# TiN on n-AlGaN: nitride thickness that squeezes the barrier into a surface layer

## 1. Statement and conventions

Titanium on n-type Al$_{0.25}$Ga$_{0.75}$N takes nitrogen out of the semiconductor and forms TiN. Each nitrogen atom taken leaves a vacancy that acts as a donor:

$$\mathrm{Ti}+\mathrm{N_N}\;\to\;\mathrm{TiN}+\mathrm{V_N^{+}}+e^- .$$

$\mathrm{N_N}$ is a nitrogen atom on its lattice site, and $\mathrm{V_N^+}$ is the singly charged vacancy.

**Claim.** If the vacancies fill a surface layer of thickness $a$ uniformly and the whole band bending $\phi$ drops within it, the nitride has the thickness

$$\boxed{\,h=\frac{2\varepsilon\phi\,\Omega}{q^2a}\,}$$

**Symbols.**

- $x$ is the depth into the semiconductor. The nitride meets the AlGaN at $x=0$.
- $q>0$ is the elementary charge. An electron carries $-q$.
- $\phi>0$ is an energy: the conduction-band edge $E_c$ at $x=0$ minus its value in the neutral bulk.
- $\psi$ is the electrostatic potential, with $E_c=\text{const}-q\psi$. Hence $\psi(\text{bulk})-\psi(0)=\phi/q$.
- $F=-d\psi/dx$ is the field, positive towards the bulk.
- $\varepsilon=\varepsilon_r\varepsilon_0$ is the permittivity of the AlGaN.
- $n$ is the number of vacancies per volume, and $N_s=na$ the number per contact area.
- $\Omega$ is the nitride volume per nitrogen atom.
- $h$ is the nitride volume per contact area. This definition also covers a film that is not closed.

The barrier collapses in width: it ends at $x=a$. Its height $\phi$ above the bulk band edge is held fixed.

**Common premises.**

1. All quantities depend on depth alone.
2. Every vacancy in the layer carries $+q$, and the layer holds no free carriers.
3. Dopants add no charge inside the layer. Section 6 lifts this premise.
4. $\varepsilon$ is the same at all depths and fields. The fixed polarisation of the AlGaN is uniform in depth, so it adds no volume charge.
5. All nitrogen in the film comes from the layer, and all nitrogen that leaves the layer enters the film.
6. The nitride is a metallic conductor with no field inside.

## 2. Route 1: Poisson's equation, then a nitrogen balance

**Step 1: field.** Within the layer the charge density is $qn$, so

$$\frac{dF}{dx}=\frac{qn}{\varepsilon},\qquad 0<x<a .$$

The whole band bending lies in the layer, and the bulk beyond it is neutral and flat. The boundary condition is therefore $F(a)=0$. Integration from $x$ to $a$ gives

$$F(x)=-\frac{qn}{\varepsilon}(a-x).$$

The negative sign means that the field points towards the metal.

**Step 2: potential.** With $d\psi/dx=-F$,

$$\psi(x)-\psi(0)=\frac{qn}{\varepsilon}\left(ax-\frac{x^2}{2}\right).$$

At $x=a$ this becomes

$$\psi(a)-\psi(0)=\frac{qna^2}{2\varepsilon}.$$

**Step 3: required density.** The drop must equal $\phi/q$:

$$\frac{qna^2}{2\varepsilon}=\frac{\phi}{q}
\quad\Longrightarrow\quad
n=\frac{2\varepsilon\phi}{q^2a^2}.$$

The band edge in the layer is then a parabola with its vertex at $x=a$:

$$E_c(x)-E_c(a)=\phi\left(1-\frac{x}{a}\right)^2 .$$

Its second derivative is $2\phi/a^2=q^2n/\varepsilon$, as Poisson's equation demands for an electron energy.

**Step 4: nitrogen balance.** The layer has lost $N_s=na$ nitrogen atoms per area. Each of them occupies the volume $\Omega$ in the film:

$$h=\Omega N_s=\Omega na=\frac{2\varepsilon\phi\,\Omega}{q^2a}.$$

One power of $a$ cancels: the density scales as $1/a^2$, while the layer that supplies the nitrogen scales as $a$.

## 3. Route 2: superposition of charge pairs, integrated over the growing film

This route solves no differential equation and does not use the density $n$. It adds up the band bending that each portion of nitride brings with it.

**Step 1: one pair of planes.** Put charge $+\sigma$ per area on a plane at depth $x$ and $-\sigma$ per area on the plane $x=0$. A single charged plane has a field of magnitude $|\sigma|/(2\varepsilon)$ on both sides. It points away from positive charge and towards negative charge.

- Between the planes both fields point towards the metal. Their sum is $-\sigma/\varepsilon$.
- Outside the pair the two fields cancel.

From $x=0$ to the positive plane the potential rises by $\sigma x/\varepsilon$. The pair therefore adds the band bending

$$\delta\phi=\frac{q\sigma x}{\varepsilon}.$$

Since the pair has no outside field, it leaves the metal and the bulk undisturbed.

**Step 2: from film thickness to depth.** Superposition makes the final band bending independent of the order in which the vacancies form. Count them from the surface inwards. Let $s$ be the thickness of nitride made from nitrogen that sat between the surface and depth $x$. Uniform removal means that equal slices of the layer yield equal portions of film:

$$\frac{s}{h}=\frac{x}{a}\quad\Longrightarrow\quad x=\frac{as}{h}.$$

A further portion $ds$ of film contains $ds/\Omega$ nitrogen atoms per area. It leaves the charge $\sigma=q\,ds/\Omega$ per area at depth $x$, and the released electrons put $-\sigma$ on the plane $x=0$.

**Step 3: sum.** Each portion adds

$$d\phi=\frac{q}{\varepsilon}\,\frac{q\,ds}{\Omega}\,\frac{as}{h}
=\frac{q^2a}{\varepsilon\Omega h}\,s\,ds .$$

Integration over the film gives

$$\phi=\frac{q^2a}{\varepsilon\Omega h}\int_0^h s\,ds=\frac{q^2ah}{2\varepsilon\Omega}.$$

Solved for $h$:

$$h=\frac{2\varepsilon\phi\,\Omega}{q^2a}.$$

The factor 2 arises here because the mean distance between a vacancy and its electron is $a/2$.

**Discrete planes.** Place the vacancies on $m$ planes at the centres of $m$ equal slices, at depths $(j-\tfrac12)a/m$ with $j=1,\dots,m$. Each plane carries $qN_s/m$ per area. Since $\sum_{j=1}^m(j-\tfrac12)=m^2/2$,

$$\phi=\frac{q^2N_s}{\varepsilon m}\sum_{j=1}^{m}\left(j-\frac12\right)\frac{a}{m}=\frac{q^2N_sa}{2\varepsilon}.$$

The result holds for every $m\ge1$, so it does not require a continuous charge density.

**Other depth profiles.** For vacancies with mean depth $\bar x$, the pair steps add up to $\phi=q^2N_s\bar x/\varepsilon$. Hence

$$h=\frac{\varepsilon\phi\,\Omega}{q^2\bar x}.$$

The uniform layer is the case $\bar x=a/2$.

## 4. What each route assumes

Both routes use the common premises of Section 1. They differ in what they put in and what they get out.

| | Route 1 | Route 2 |
|---|---|---|
| Description of charge | continuous density $qn$ | planes of charge, thin or discrete |
| Electrical condition put in | $F(a)=0$ | charge $-qN_s$ on the plane $x=0$ |
| Electrical condition obtained | charge $-qN_s$ on the plane $x=0$ | $F=0$ for $x>a$ |
| Use of uniformity | constant $n$ in Poisson's equation | linear map $x=as/h$ |
| Use of the nitrogen balance | after the electrostatics | in every step of the sum |

**Route 1** needs no statement about where the released electrons go. The net charge on the plane $x=0$ follows from Gauss's law. Just inside the semiconductor the field is $F(0^+)=-qna/\varepsilon$, and inside the metal it is zero. The plane $x=0$ must then carry the charge $-qna=-qN_s$ per area.

**Route 2** needs no boundary condition at $x=a$. It assumes that the balancing charge lies on the plane $x=0$ and that fields add linearly. Linearity is contained in premise 4.

In both routes the charge on the plane $x=0$ is a sum: charge on the metal surface, charge in interface states and the surface charge of the fixed polarisation. The derivations fix this sum and not its parts.

## 5. Numbers for a model contact

The following parameters are assumed and define a model contact: $\varepsilon_r=$ 10, $\phi=$ 1 eV, $a=$ 2 nm and $\Omega=$ 0.02 nm³. The results belong to this model.

- Vacancy density: $n=$ 2.76 × 10²⁰ cm⁻³.
- Vacancies per area: $N_s=$ 5.53 × 10¹³ cm⁻².
- Nitride thickness: $h=$ 0.0111 nm.
- Field magnitude at the metal: $|F(0^+)|=2\phi/(qa)=$ 1 V/nm.

**Coverage.** A cube of volume $\Omega$ has the edge $\Omega^{1/3}=$ 0.271 nm. The ratio $h/\Omega^{1/3}=N_s\Omega^{2/3}$ is the number of film nitrogen atoms per area $\Omega^{2/3}$. Here it is 0.0407, which is below one. In this model the required nitride is less than one layer of such cubes, and $h$ is an average over the contact area.

**Nitrogen supply.** Let $\Omega_s$ be the AlGaN volume per nitrogen site, with the assumed value 0.022 nm³. The fraction of nitrogen sites emptied in the layer is

$$f=n\Omega_s=\frac{2\varepsilon\phi\,\Omega_s}{q^2a^2}.$$

The layer can supply the nitrogen if $f\le1$, that is, if

$$a\ge a_{\min}=\sqrt{\frac{2\varepsilon\phi\,\Omega_s}{q^2}} .$$

The model gives $a_{\min}=$ 0.156 nm. The table varies $a$ and keeps the other parameters.

| $a$ (nm) | $n$ (cm⁻³) | $h$ (nm) | $f$ (percent) |
|---|---|---|---|
| 1 | 1.11 × 10²¹ | 0.0221 | 2.43 |
| 2 | 2.76 × 10²⁰ | 0.0111 | 0.608 |
| 4 | 6.91 × 10¹⁹ | 0.00553 | 0.152 |

Halving $a$ doubles the nitride thickness and quadruples the emptied fraction.

## 6. Background donors and incomplete reaction

**Donors inside the layer.** Let ionised shallow donors of density $N_D$ be present at all depths. Beyond the barrier their charge is balanced by electrons. Inside the layer the charge density is $q(n+N_D)$, so Step 3 of Route 1 becomes

$$n+N_D=\frac{2\varepsilon\phi}{q^2a^2}.$$

The nitride thickness that ends the barrier at $x=a$ is then

$$h_D=\Omega\left(\frac{2\varepsilon\phi}{q^2a}-N_Da\right)=h\left(1-\frac{a^2}{W_0^2}\right),\qquad W_0=\sqrt{\frac{2\varepsilon\phi}{q^2N_D}} .$$

$W_0$ is the barrier width before any reaction. The formula applies for $a\le W_0$. For an assumed $N_D=$ 1 × 10¹⁸ cm⁻³ the model has $W_0=$ 33.2 nm, and the donors lower the required thickness by 0.362 percent.

**Too little nitride.** Let the film have a thickness $g<h_D$, with its vacancies spread uniformly over the same layer $a$. The barrier then extends to a depth $W>a$. Adding the pair steps of vacancies and donors as in Route 2 gives

$$\phi=\frac{q^2}{\varepsilon}\left(\frac{g}{\Omega}\,\frac a2+\frac{N_DW^2}{2}\right).$$

The first term equals $\phi g/h$. Solving for $W$,

$$W=W_0\sqrt{1-\frac gh}.$$

At $g=h_D$ this gives $W=a$, in agreement with the preceding result.

The band bending left beyond the layer is that of donors between $a$ and $W$:

$$E_c(a)-E_c(W)=\frac{q^2N_D(W-a)^2}{2\varepsilon}=\phi\left(\frac{W-a}{W_0}\right)^2 .$$

For $g=h/2$ the model barrier is still 23.5 nm wide, and 0.419 eV of band bending remain beyond the layer. Halving the original width takes $g=3h/4$. 

The nitride thickness $g$, in units of $h$, runs in the plot from zero to $h_D/h$, with $\varepsilon_r=$ 10, $\phi=$ 1 eV, $a=$ 2 nm and $N_D=$ 1 × 10¹⁸ cm⁻³ held fixed. The barrier width $W$ falls slowly at first and ever more steeply towards the end, where it reaches $a$. The last quarter of the nitride thus removes about as much width as the first three quarters.

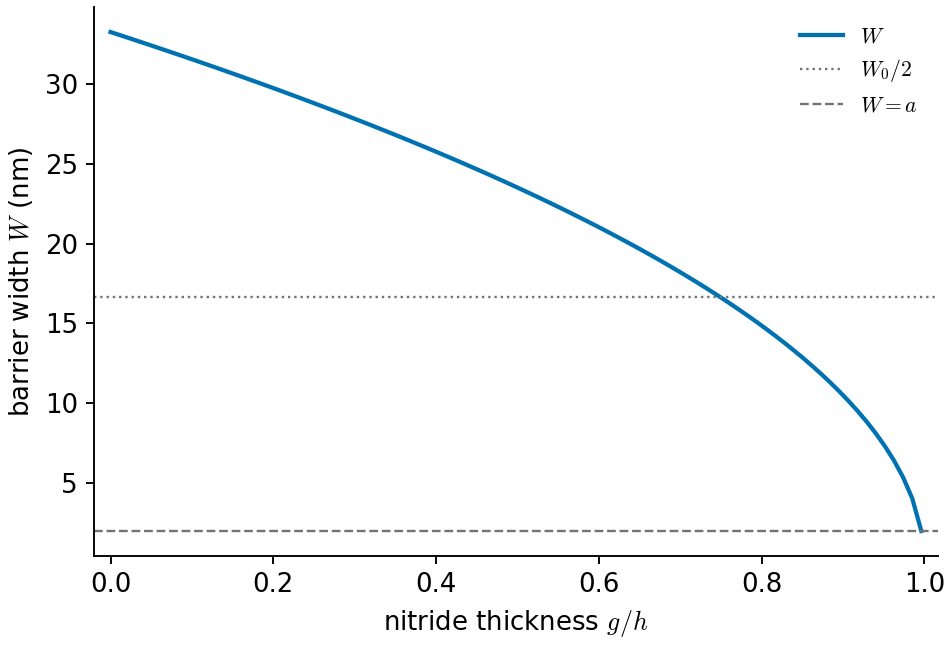

## 7. Problems with solutions

**Problem 1.** The vacancy density falls linearly from its surface value to zero at $x=a$. Find the nitride thickness that confines $\phi$ to the layer, without background donors.

*Solution.* The mean depth is

$$\bar x=\frac{\int_0^a x(1-x/a)\,dx}{\int_0^a(1-x/a)\,dx}=\frac{a^2/6}{a/2}=\frac a3 .$$

The general profile formula gives $h_{\text{lin}}=3\varepsilon\phi\Omega/(q^2a)=\tfrac32h$. In the model this is 0.0166 nm. Vacancies nearer to the metal produce less band bending each, so more of them are needed.

**Problem 2.** Each vacancy carries the charge $zq$, and a fraction $\eta$ of the film's nitrogen comes from the layer, with $0<\eta\le1$. The rest comes from a process gas. Find the film thickness for a uniform layer.

*Solution.* A vacancy at depth $x$ now adds $zq^2x/\varepsilon$ per unit of areal density. Hence $N_s=2\varepsilon\phi/(zq^2a)$. The film contains $N_s/\eta$ nitrogen atoms per area, so its thickness is

$$h_{z,\eta}=\frac{\Omega N_s}{\eta}=\frac{h}{z\eta}.$$

For $z=3$ and $\eta=1/2$ the thickness is $2h/3$.

**Problem 3.** A model film has the given average thickness 0.02 nm. For which layer thickness does it confine the band bending, and which fraction of nitrogen sites is empty? Keep the other parameters of Section 5.

*Solution.* Solving the boxed result for the layer thickness gives

$$a=\frac{2\varepsilon\phi\,\Omega}{q^2h}.$$

The value is 1.11 nm. The emptied fraction is $f=h\Omega_s/(\Omega a)$, which is 1.99 percent. It lies below one hundred percent, so the layer can supply the nitrogen.